# Is the nitride inert? Oxidation of silicon beneath a nitride barrier

**Student:** A nitride film of thickness $d$ lies on silicon, and oxide grows between them from $x=0$. I have the law

$$x^2+\left(A+2d\,\frac{P_{\rm ox}}{P_{\rm nit}}\right)x=Bt .$$

Where does it assume that the nitride is inert?

**Lecturer:** In two places. No oxidant is used up on the way to the silicon, and $d$ stays constant while we integrate over time. Let us fix the conventions first. The permeability $P$ is the molecular flux per unit pressure gradient. The outer surface is in equilibrium with O$_2$ at pressure $p$, and transport is quasi-steady. The reaction at the silicon takes up a flux $\kappa p_i$, where $p_i$ is the equivalent O$_2$ pressure there. One volume of oxide needs $N$ molecules of O$_2$ per unit volume. The same flux $F$ then crosses each resistance:

$$F=\frac{p}{d/P_{\rm nit}+x/P_{\rm ox}+1/\kappa},\qquad \frac{dx}{dt}=\frac FN .$$

With $B=2P_{\rm ox}p/N$, $A=2P_{\rm ox}/\kappa$ and $\rho=P_{\rm ox}/P_{\rm nit}$, this becomes

$$(2x+a)\frac{dx}{dt}=B,\qquad a=A+2\rho d .$$

For constant $a$ it integrates to your law. The barrier enters $a$ and leaves $B$ alone.

**Student:** Now suppose the nitride itself oxidises. Doesn't that spoil both places at once?

**Lecturer:** It touches both, but in different orders. Let the outer surface convert by

$$\mathrm{Si_3N_4+3\,O_2\rightarrow 3\,SiO_2+2\,N_2},$$

at a rate $r$ of nitride thickness per unit time. We take the nitrogen to escape without hindering the oxidant. Each nitride thickness converted leaves $\gamma$ times that thickness of oxide on top, with the same $P_{\rm ox}$ and $N$ as the oxide below. From an initial nitride thickness $d$, we have at time $t$

$$d(t)=d-rt,\qquad y(t)=\gamma rt,$$

where $y$ is the top oxide.

**Student:** The top oxide must carry more than $F$, because the conversion eats oxygen too.

**Lecturer:** Yes. One O$_2$ is used per SiO$_2$ formed, so the conversion takes $F_c=N\gamma r$. Add the pressure drops from the gas to the silicon:

$$p=(F+F_c)\frac{y}{P_{\rm ox}}+F\left(\frac{d(t)}{P_{\rm nit}}+\frac{x}{P_{\rm ox}}+\frac1\kappa\right).$$

Multiply by $2P_{\rm ox}/N$ and insert $d(t)$ and $y(t)$:

$$\left(2x+a-2gt\right)\frac{dx}{dt}=B-2\gamma^2r^2t,\qquad g=(\rho-\gamma)\,r .$$

Here $a$ is built with the initial $d$. The consumed oxygen gives the term in $r^2$, while the changing thicknesses give the term in $r$. To first order in $r$, we keep the second and drop the first.

**Student:** You also held $r$ constant. The growing top oxide lowers the pressure at the converting surface.

**Lecturer:** That pressure drop is $(F+F_c)y/P_{\rm ox}$, which is itself of order $r$. If the conversion rate varies smoothly with pressure, its change is of order $r^2$. So $r$ can be held at its initial value in the first correction.

**Student:** Then I would put the final thicknesses into the inert law and be done.

**Lecturer:** Let us derive the answer and compare. Take $t$ as a function of $x$:

$$\frac{dt}{dx}=\frac{2x+a-2gt}{B}.$$

In the small term, replace $t$ by its inert value $(x^2+ax)/B$ and integrate from $x=0$:

$$t=\frac{x^2+ax}{B}-\frac{2g}{B^2}\left(\frac{x^3}{3}+\frac{ax^2}{2}\right).$$

Let $x_0$ be the inert result at the same time, $x_0^2+ax_0=Bt$, and write $x=x_0+\delta x$. The first-order terms must cancel:

$$\frac{2x_0+a}{B}\,\delta x=\frac{2g}{B^2}\left(\frac{x_0^3}{3}+\frac{ax_0^2}{2}\right).$$

Hence

$$\boxed{\delta x=\frac{(\rho-\gamma)\,r\,x_0^2\,(2x_0+3a)}{3B\,(2x_0+a)}}$$

For $\rho>\gamma$ the oxide beneath is thicker than the inert law says: the lost nitride resisted more than the oxide that replaced it. For $\rho<\gamma$ the sign reverses.

**Student:** And my shortcut?

**Lecturer:** It changes the linear coefficient from $a$ to $a-2gt$. Differentiating the inert law at fixed $t$ gives $\partial x/\partial a=-x/(2x+a)$, so your shift is

$$\delta x_{\rm final}=\frac{2gt\,x_0}{2x_0+a}.$$

Using $Bt=x_0(x_0+a)$, the ratio is

$$\frac{\delta x}{\delta x_{\rm final}}=\frac{2x_0+3a}{6(x_0+a)} .$$

It tends to $1/2$ for $x_0\ll a$ and to $1/3$ for $x_0\gg a$. Your shortcut overstates the shift because it gives the whole run the resistance reached at its end.

**Student:** Fine. How much does this matter for 5 nm of LPCVD nitride in dry O$_2$ at 1000 °C?

**Lecturer:** We need model parameters for that temperature, and all of these are assumed:

| Assumed parameter | Value |
|---|---|
| $A$ | 160 nm |
| $B$ | 3.3 nm²/s |
| $\rho=P_{\rm ox}/P_{\rm nit}$ | 100 |
| $\gamma$ | 1.7 |
| $r$ | 10⁻⁴ nm/s |

Take a run of 7200 s. The initial linear coefficient is $a=$ 1160 nm, and the conversion removes 0.720 nm of nitride. The results are:

| Quantity | Value |
|---|---|
| Inert thickness $x_0$ | 20.1 nm |
| First correction $\delta x$ | 1.18 nm |
| $\delta x/x_0$ | 5.86 % |
| Shift from the final-thickness shortcut | 2.37 nm |

**Student:** So the inert law misses 5.9 % in this model. But you stopped at first order. Why should I trust that?

**Lecturer:** We can test it. With constant $r$ and the oxygen-consumption term dropped, the equation for $t(x)$ is linear. For $g\neq0$ its solution with $t(0)=0$ is

$$t=\frac{1}{2g}\left[2x+\left(a-\frac Bg\right)\left(1-e^{-2gx/B}\right)\right].$$

Solving this for $x$ at the same time gives 21.4 nm, a shift of 1.28 nm from the inert value. The first correction supplies 92.2 % of that shift.

This test of the first correction against the solution for $t(x)$ can be repeated at other run times, and the plot shows the resulting shifts from $x_0$ together with your shortcut, for an initial nitride thickness of 5 nm and the assumed parameters in the table. The first correction stays close below the solution at short times and falls further behind as the run lengthens, while the shortcut lies well above both.

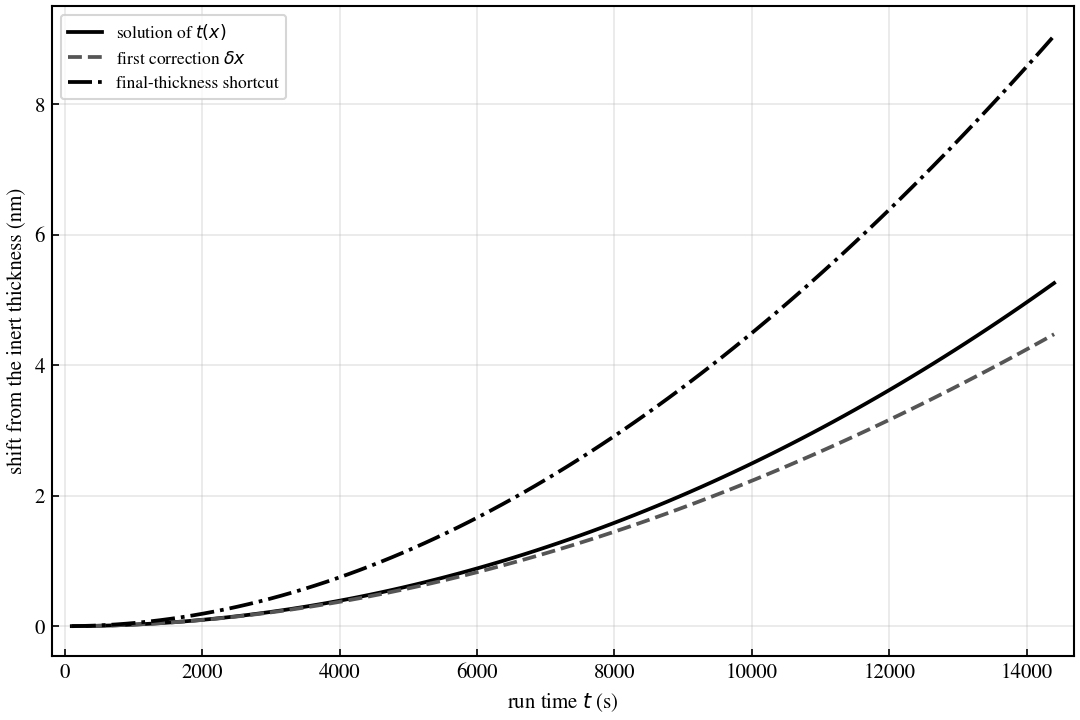

**Student:** And the oxygen eaten on the way?

**Lecturer:** Compare $2\gamma^2r^2t$ with $B$. At the end of the run their ratio is 1.3 × 10⁻⁴, which is smaller than $\delta x/x_0$. In this model, the loss of barrier thickness matters more than the loss of oxidant.

**Student:** Then which number should I pin down first if I want the correction for a real film?

**Lecturer:** Look at the limit $x_0\ll a$. There $x_0\simeq Bt/a$, and the boxed result reduces to

$$\frac{\delta x}{x_0}\simeq\frac{(\rho-\gamma)\,rt}{A+2\rho d}.$$

If $2\rho d\gg A$ and $\rho\gg\gamma$ as well, $\rho$ cancels and the fraction becomes $rt/(2d)$: half the fraction of the nitride that has been converted. In that limit you need the conversion rate $r$, and the permeability ratio drops out of the relative correction.